# Bubble point of a wetted membrane: finding the largest through-pore

A membrane has its pores filled with liquid, and gas presses on one face. Gas drives the liquid out of a cylindrical through-pore of diameter $d$ once the pressure difference passes

$$\Delta p_{\rm disp}=\frac{4\gamma\cos\theta}{d}. \tag{1}$$

To form a bubble in liquid that covers the far face, the gas must also pass the pore's outlet rim, which takes

$$\Delta p_{\rm b}=\frac{4\gamma}{d}. \tag{2}$$

For complete wetting, $\theta=0$, the two pressures coincide. Both fall as $d$ grows, so the lowest bubbling pressure belongs to the largest open pore. This page derives (1) and (2) twice, first from forces and then from free energy.

## Setup and conventions

The model system is a polyethylene membrane wetted with a fluorinated liquid.

- The membrane is horizontal, with gas below it at pressure $p_g$ and a layer of the wetting liquid above it.
- Each through-pore is a straight circular cylinder of diameter $d$, radius $a=d/2$ and length $L$. It meets both flat faces at sharp rims.
- The liquid in the pore connects to the layer above and has pressure $p_l$. We write $\Delta p=p_g-p_l$.
- $\gamma$ is the surface tension between liquid and gas.
- $\theta$ is the contact angle on the membrane material, measured through the liquid, with $0\le\theta<\pi/2$.
- At the start the liquid surface is flat and flush with the inlet rim.
- The pressure is raised so slowly that viscous pressure drops are set to zero. The gas supply holds $p_g$ fixed while a meniscus moves.
- Gravity is left out inside the pore and across the meniscus. It enters later through the depth of the covering layer.

The gas pushes the meniscus upward into a dome. Let $\varphi$ be the angle between the dome and the horizontal at its edge. A flat surface has $\varphi=0$ and a hemisphere has $\varphi=\pi/2$.

## Route 1: balance of forces

### The static dome

Cut out the part of the dome that lies within a distance $r$ of the pore axis. The pressure difference acts normal to the surface at every point. Its vertical component, summed over the surface, equals $\Delta p$ times the projected area, so the upward force is $\pi r^2\Delta p$.

Surface tension pulls along the cut edge, whose length is $2\pi r$. If the surface slopes at an angle $\psi(r)$ there, the downward component of this pull is $2\pi r\gamma\sin\psi$. At rest the two forces are equal:

$$\pi r^2\,\Delta p=2\pi r\,\gamma\sin\psi
\quad\Longrightarrow\quad
\sin\psi=\frac{\Delta p\,r}{2\gamma}. \tag{3}$$

With $R_c=2\gamma/\Delta p$ this reads $\sin\psi=r/R_c$. The height $z$ of the dome then obeys

$$\frac{dz}{dr}=-\tan\psi=-\frac{r}{\sqrt{R_c^2-r^2}},$$

which integrates to $z=\text{const}+\sqrt{R_c^2-r^2}$. The dome is part of a sphere of radius $R_c$.

The same balance holds for a whole dome standing on a circle of radius $a$, including one that bulges beyond a hemisphere. It gives

$$\Delta p=\frac{2\gamma\sin\varphi}{a}=\frac{4\gamma\sin\varphi}{d}. \tag{4}$$

The rest of this route asks which values of $\varphi$ the solid allows.

### At the inlet rim

The pore wall is vertical, and the liquid lies above the dome. The angle between the wall and the dome, measured through the liquid, is therefore $\pi/2-\varphi$.

The contact line stays on the inlet rim while this angle exceeds $\theta$. As $\Delta p$ rises from zero, $\varphi$ grows according to (4). The line starts to move up the wall when

$$\frac{\pi}{2}-\varphi=\theta
\quad\Longrightarrow\quad
\sin\varphi=\cos\theta .$$

Inserting this in (4) gives $\Delta p=4\gamma\cos\theta/d$, which is (1).

### In the bore

The wall has the same direction and the bore the same radius at every height. A meniscus that recedes along the wall therefore keeps $\sin\varphi=\cos\theta$, and the pressure that balances it stays at (1). For any larger $\Delta p$ the upward force exceeds the downward pull at every height, and the gas runs to the outlet rim. This completes the displacement of liquid from the pore.

### At the outlet rim

Here the solid surface turns from vertical to horizontal. Measured through the liquid, the angle between the upper face and the dome is $\pi-\varphi$. When the dome arrives, $\varphi=\pi/2-\theta$, so this angle is $\pi/2+\theta$, which is larger than $\theta$. The contact line stays on the rim until $\pi-\varphi$ has fallen to $\theta$, that is, until $\varphi=\pi-\theta$.

Since $\theta<\pi/2$, the dome passes through the hemisphere before the line can leave the rim. At the hemisphere $\sin\varphi=1$, and (4) requires its largest pressure, $4\gamma/d$. This is (2).

Above this pressure no dome on the rim is in balance. If the contact line later spreads over the upper face to a radius $c>a$ with $\varphi=\pi-\theta$, the balancing pressure is $2\gamma\sin\theta/c$. That is less than $2\gamma/a$, so the spreading dome finds no balance either. The gas grows into a bubble.

### Which pore goes first

Take many such pores side by side, with the same $\gamma$ and the same $\Delta p$. By (2) their bubbling pressures are inversely proportional to their diameters. As $\Delta p$ rises from zero, it reaches the bubbling pressure of the pore with the largest diameter first. Hence

$$d_{\max}=\frac{4\gamma}{\Delta p_{\rm b}}, \tag{5}$$

where $\Delta p_{\rm b}$ is now the pressure difference at the first bubble.

## Route 2: change of free energy

### The free energy

This route makes no use of forces on the meniscus. It follows the free energy as gas takes the place of a volume $V$ of liquid, at fixed temperature and with both fluids held at their pressures:

$$\Omega=-\Delta p\,V+\gamma A+\sigma A_w . \tag{6}$$

Here $A$ is the area of the dome and $A_w$ is the area of pore wall that the liquid has left. The factor $\sigma$ is the energy cost per unit area of replacing liquid by gas at the wall.

For $0<\theta<\pi/2$ the cost is $\sigma=\gamma_{sg}-\gamma_{sl}$, the difference between the solid–gas and solid–liquid surface energies. Young's equation gives $\sigma=\gamma\cos\theta$.

For $\theta=0$ a liquid film stays on the wall, and we set its thickness to zero in the geometry. The solid–liquid surface survives under the film and a new liquid–gas surface appears on it, so $\sigma=\gamma$. The expression $\sigma=\gamma\cos\theta$ thus covers both cases.

### The cost of a growing dome

Among surfaces that span a given circle and enclose a given volume with its disc, the spherical cap has the least area. For a cap of height $b$ on a circle of radius $a$,

$$A=\pi(a^2+b^2),\qquad V_{\rm cap}=\frac{\pi b\,(3a^2+b^2)}{6}.$$

Their derivatives are $dA/db=2\pi b$ and $dV_{\rm cap}/db=\pi(a^2+b^2)/2$. The surface energy spent per unit of displaced volume is therefore

$$\gamma\frac{dA}{dV_{\rm cap}}=\frac{4\gamma b}{a^2+b^2}. \tag{7}$$

### The cost of moving along the bore

Now shift a cap of fixed shape upward by $dz$. The displaced volume is $\pi a^2dz$ and the bared wall is $2\pi a\,dz$. The energy spent per unit volume is

$$\sigma\frac{dA_w}{dV}=\frac{2\sigma}{a}=\frac{4\gamma\cos\theta}{d}. \tag{8}$$

The shape of the cap drops out, since it is the same before and after the shift.

### The cheapest path through the pore

Inside the bore the gas can gain volume by bulging, at cost (7), or by advancing, at cost (8). A cap in the bore has $0\le b\le a$. In this range (7) rises steadily from $0$ to $2\gamma/a$. The path of lowest free energy therefore has three stages.

1. **Bulging at the inlet.** The cap grows on the inlet rim until (7) equals (8). This requires $2ab=(a^2+b^2)\cos\theta$, whose root in the allowed range is

$$b_\theta=a\,\frac{1-\sin\theta}{\cos\theta}=a\tan\!\left(\frac{\pi}{4}-\frac{\theta}{2}\right). \tag{9}$$

2. **Advancing along the bore.** Further bulging would cost more than advancing, so the cap keeps the height $b_\theta$ and moves. Along this stage

$$\frac{d\Omega}{dV}=\frac{4\gamma\cos\theta}{d}-\Delta p. \tag{10}$$

3. **Bulging at the outlet.** There is no more bore wall to bare. The cap grows on the outlet rim from $b_\theta$ through $b=a$ and beyond, with

$$\frac{d\Omega}{dV}=\frac{4\gamma b}{a^2+b^2}-\Delta p. \tag{11}$$

### Reading off the thresholds

In stage 1 the cost per volume stays at or below (8). If $\Delta p>4\gamma\cos\theta/d$, the free energy falls throughout stages 1 and 2, and the gas reaches the outlet rim. If $\Delta p$ is smaller, (10) is positive and the free energy rises with every step along the bore. The change of sign gives (1).

In stage 3 the inequality $(a-b)^2\ge0$ gives $2ab\le a^2+b^2$, and hence

$$\frac{4\gamma b}{a^2+b^2}\le\frac{2\gamma}{a}=\frac{4\gamma}{d},$$

with equality at $b=a$. The free energy falls along the whole of stage 3 if $\Delta p>4\gamma/d$. This gives (2). Should the gas also spread over the upper face, it does so because this lowers the free energy further at the same volume.

The plot below shows the costs (7) and (8) in units of $4\gamma/d$ against the cap height $b/a$, for an assumed contact angle of 30°. Where the curve first meets the horizontal line, at $b=b_\theta$, the cap stops bulging at the inlet and advances along the bore. At the outlet it grows on from the same height and has to pass the maximum at the hemisphere, which lies above the cost of the bore.

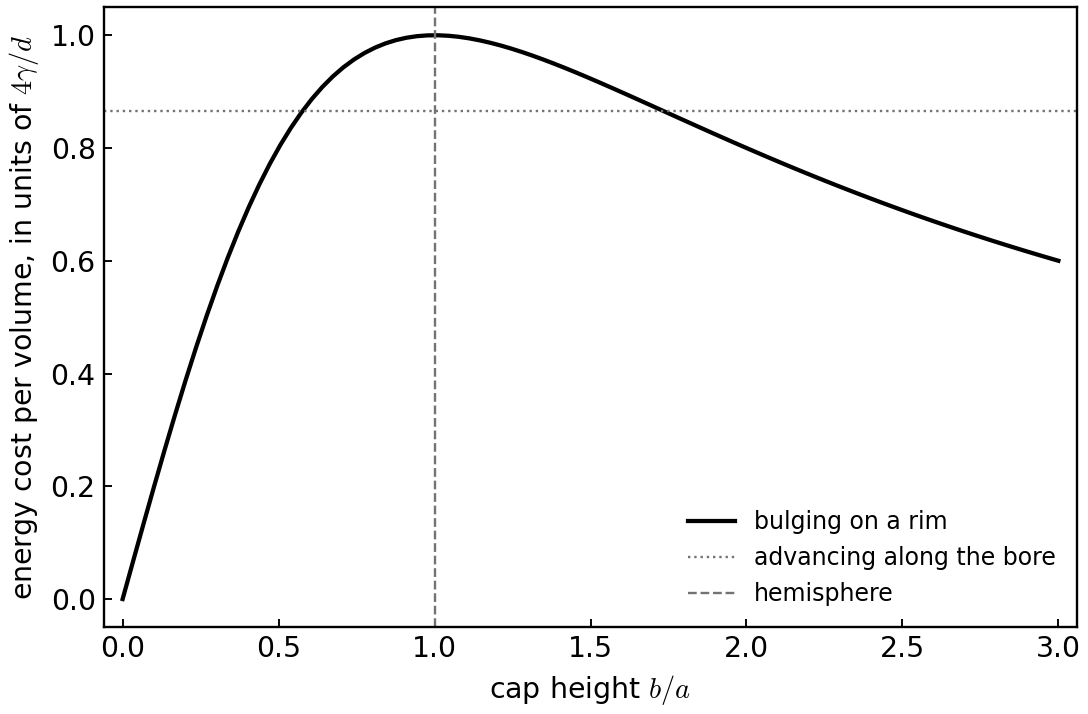

### Which pore goes first

At a given $\Delta p$, the whole path runs downhill in every pore with $d>4\gamma/\Delta p$. Every smaller pore has an uphill stretch. As $\Delta p$ rises, the limit $4\gamma/\Delta p$ moves down from large diameters, and the first pore it meets is the largest one. This is (5) again.

## What each route assumes

Both routes rest on the setup above: cylindrical pores with sharp rims, uniform pressures, slow loading and one surface tension for all pores. Both count bubbles fed by gas flowing through an emptied pore and leave out gas that dissolves and diffuses through the liquid. A blind pore offers no path to the outlet and does not enter (5).

| Point | Route 1, forces | Route 2, free energy |
|---|---|---|
| Basic principle | A static meniscus has zero net force | Gas advances if the free energy falls |
| Role of $\theta$ | Condition for the contact line to recede | Stands for a difference of surface energies, through Young's equation |
| Shape of the dome | Derived from (3) | Taken from the least-area theorem |
| Solid surface energies | Not needed | Must be defined and uniform along the wall |
| Dissipation at the contact line | Contained in the receding angle | Set to zero |

**Contact-angle hysteresis.** Let the receding angle $\theta_r$ be smaller than the Young angle $\theta_Y$. Route 1 then uses $\theta=\theta_r$ in (1). Route 2 as written gives $\theta_Y$. The routes agree again once Route 2 includes the work dissipated per unit of bared wall, $w=\gamma(\cos\theta_r-\cos\theta_Y)$, because $\gamma\cos\theta_Y+w=\gamma\cos\theta_r$. Equation (2) does not contain $\theta$ and keeps its form.

**Thermal fluctuations.** Route 1 has no fluctuations. Route 2 lets us test whether they could carry gas through the bore below threshold. Take $\theta=0$ and a pressure lower than (1) by a fraction $f$. By (10), advancing over the length $L$ costs

$$W=f\,\frac{4\gamma}{d}\,\frac{\pi d^2}{4}\,L=\pi f\gamma dL .$$

We assume $\gamma=$ 0.016 N/m, $d=$ 200 nm and $L=$ 0.05 mm. At 298 K and 1 % below threshold, $W$ is 1.22 × 10⁶ times $k_BT$.

## Using the result

### Three model pores

The table keeps the assumed surface tension and takes three assumed diameters. Its last column shows what an assumed contact angle of 30° would change.

| $d$ (nm) | Bubbling, eq. (2) (kPa) | Displacement at $\theta=0$ (kPa) | Displacement at 30° (kPa) |
|---|---|---|---|
| 100 | 640 | 640 | 554 |
| 200 | 320 | 320 | 277 |
| 400 | 160 | 160 | 139 |

In a membrane with these three pores, the first bubble comes from the pore of 400 nm. Between the two pressures of a row with $\theta>0$, the gas has emptied the bore and rests as a dome on the outlet rim. The pore is then open to gas along its length but gives no bubble.

### From a gauge reading to a diameter

Let the gauge read $P=p_g-p_0$, where $p_0$ is the gas pressure above the covering layer. A layer of depth $H$ and density $\rho$ raises the liquid pressure at the outlet to $p_l=p_0+\rho gH$. Therefore

$$\Delta p_{\rm b}=P-\rho gH,\qquad d_{\max}=\frac{4\gamma}{P-\rho gH}.$$

Suppose the first bubble appears at a made-up reading of 250 kPa under 10 mm of liquid. With an assumed density of 1700 kg/m³ and $g=$ 9.81 m/s², the layer contributes 0.167 kPa. The largest pore of the model membrane then has a diameter of 256 nm.

Equation (2) makes this diameter independent of $\theta$. If we put the bubbling pressure into (1) with an angle of 30°, we would get 222 nm, too small by the factor $\cos\theta$. For bubbles that enter a covering liquid from sharp-rimmed pores, use (2). For the pressure at which liquid leaves the bore, use (1).